Calibrating a fractional SWAP from its entangling power

Two electron spins sit in a natural-silicon double dot. You want an exchange pulse of area φ = π/4. From readings at two pulse durations you will infer the exchange energy J, the time t₀ lost at the pulse edges, and the duration that gives the wanted area.

PREMISES AND DATA

Spin operators are in units of ħ. The exchange is H = J S₁·S₂ with J > 0, and φ = ∫J dt/ħ. The Zeeman energies of the two spins are taken as equal, and decoherence, preparation errors and readout errors as absent. A pulse of programmed duration t has area

φ = J(t − t₀)/ħ,

with the same J and t₀ for both pulses. Both areas lie between 0 and π.

The entangling power e is the linear entropy 1 − Tr ρ² of one spin after the pulse, averaged over product inputs with uniformly distributed spin directions. P is the probability that |↑↓⟩ ends as |↓↑⟩.

These readings are made for the exercise and rounded as data are:

Pulse A: t = 14 ns, e = 0.089, P = 0.16
Pulse B: t = 38 ns, e = 0.079, P = 0.86

The standard uncertainties are 0.002 for each e and 0.02 for each P. The errors are independent, and the durations are taken as free of error.

STEP 1. FROM PULSE TO ENTROPY

Let W swap the spins. Then S₁·S₂ = (2W − 1)/4 and W² = 1, so

U = exp(iφ/4) [cos(φ/2) − i sin(φ/2) W].

Pause and predict: which product inputs stay unentangled for every φ?

Parallel spins do, because W leaves them unchanged. For a general input |a⟩|b⟩, let c be the cosine of the angle between the two spin directions. Up to a phase, the output is x|ab⟩ + y|ba⟩ with x = cos(φ/2) and y = −i sin(φ/2). Its 2×2 coefficient matrix M satisfies

|det M| = |xy| (1 − |⟨a|b⟩|²) = |sin φ| (1 − c)/4.

A normalised pure state of two spins has 1 − Tr ρ² = 2|det M|². Hence

1 − Tr ρ² = sin²φ (1 − c)²/8.

Uniform directions give ⟨c⟩ = 0 and ⟨c²⟩ = 1/3, so ⟨(1 − c)²⟩ = 4/3 and

e = (1/6) sin²φ.

STEP 2. CHOOSE THE BRANCH

Pause and predict: does one value of e fix φ?

It does not: φ and π − φ give the same e. The swap probability separates them, since

P = sin²(φ/2) = (1 − cos φ)/2

is below 1/2 for φ < π/2 and above 1/2 for φ > π/2. Reading A lies below 1/2 and reading B above it, each by more than five standard uncertainties. Therefore

φA = arcsin √(6eA) = 0.819
φB = π − arcsin √(6eB) = 2.38

As a check, these areas predict P = 0.159 and 0.863, which agree with the readings within their uncertainties.

Step 2 is a choice between the two halves of the entropy curve, plotted here as 6e against the pulse area φ together with the swap probability P. The entropy curve is symmetric about φ = π/2, whereas P rises throughout and so tells the two halves apart. The readings are placed at the inferred areas φA and φB, so those of e lie on their curve by construction, while those of P test the choice.

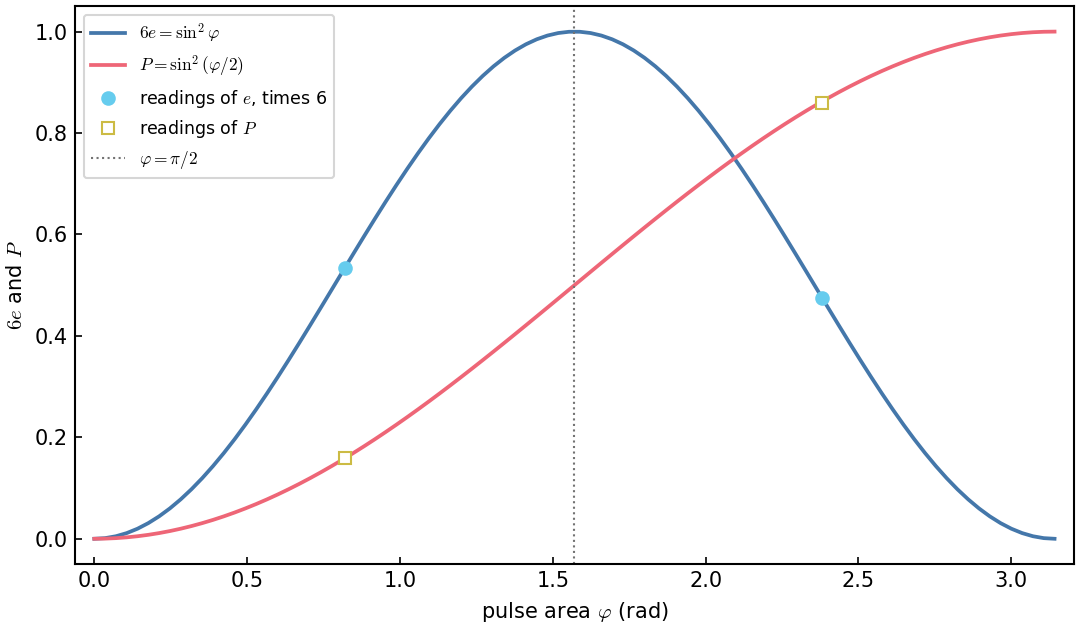

STEP 3. INFER J AND t₀

Write ω = J/ħ. Subtracting the two area equations removes t₀:

ω = (φB − φA)/(tB − tA), t₀ = tA − φA/ω.

The results are J/h = 10.36 MHz, or J = 4.29 × 10⁻⁸ eV, and t₀ = 1.42 ns.

Pause and predict: should pulse A be lengthened or shortened?

Its area exceeds π/4, so shorten it. The required duration is

t* = t₀ + π/(4ω) = 13.48 ns,

which is 0.52 ns less than pulse A.

STEP 4. CARRY THE ERRORS THROUGH

Since de/dφ = sin(2φ)/6, the first-order uncertainty of each area is

σφ = 6σe/|sin 2φ|,

giving 0.012 for A and 0.012 for B. For the exchange rate,

σω = √(σA² + σB²)/(tB − tA),

so J/h has uncertainty 0.11 MHz.

Pause and predict: may you now combine the errors of J and t₀ as if they were independent?

You may not, because both depend on φA and φB. Go back to those areas. The duration for any target area q is

t(q) = tA + (q − φA)(tB − tA)/(φB − φA).

Differentiating with respect to φA and φB gives

σt(q) = √[(φB − q)²σA² + (q − φA)²σB²] / [ω(φB − φA)].

Setting q = 0 gives an uncertainty of 0.30 ns for t₀. Setting q = π/4 gives 0.19 ns for t*. The proposed shortening is more than twice its standard uncertainty.

STEP 5. WHAT THE PULSE CANNOT DO

Pause and predict: could another duration, with local gates added, turn this single pulse into a CNOT?

The largest e is 1/6, at φ = π/2, the root-SWAP. For a CNOT, let m be the z component of the control's unit spin direction and n the x component of the target's. The linear entropy is (1 − m²)(1 − n²)/2, whose average is (1/2)(2/3)² = 2/9. Local gates before the pulse preserve the uniform input distribution, and local gates after it preserve Tr ρ². They leave e unchanged. Since 1/6 < 2/9, no single pulse of this kind with local gates makes a CNOT.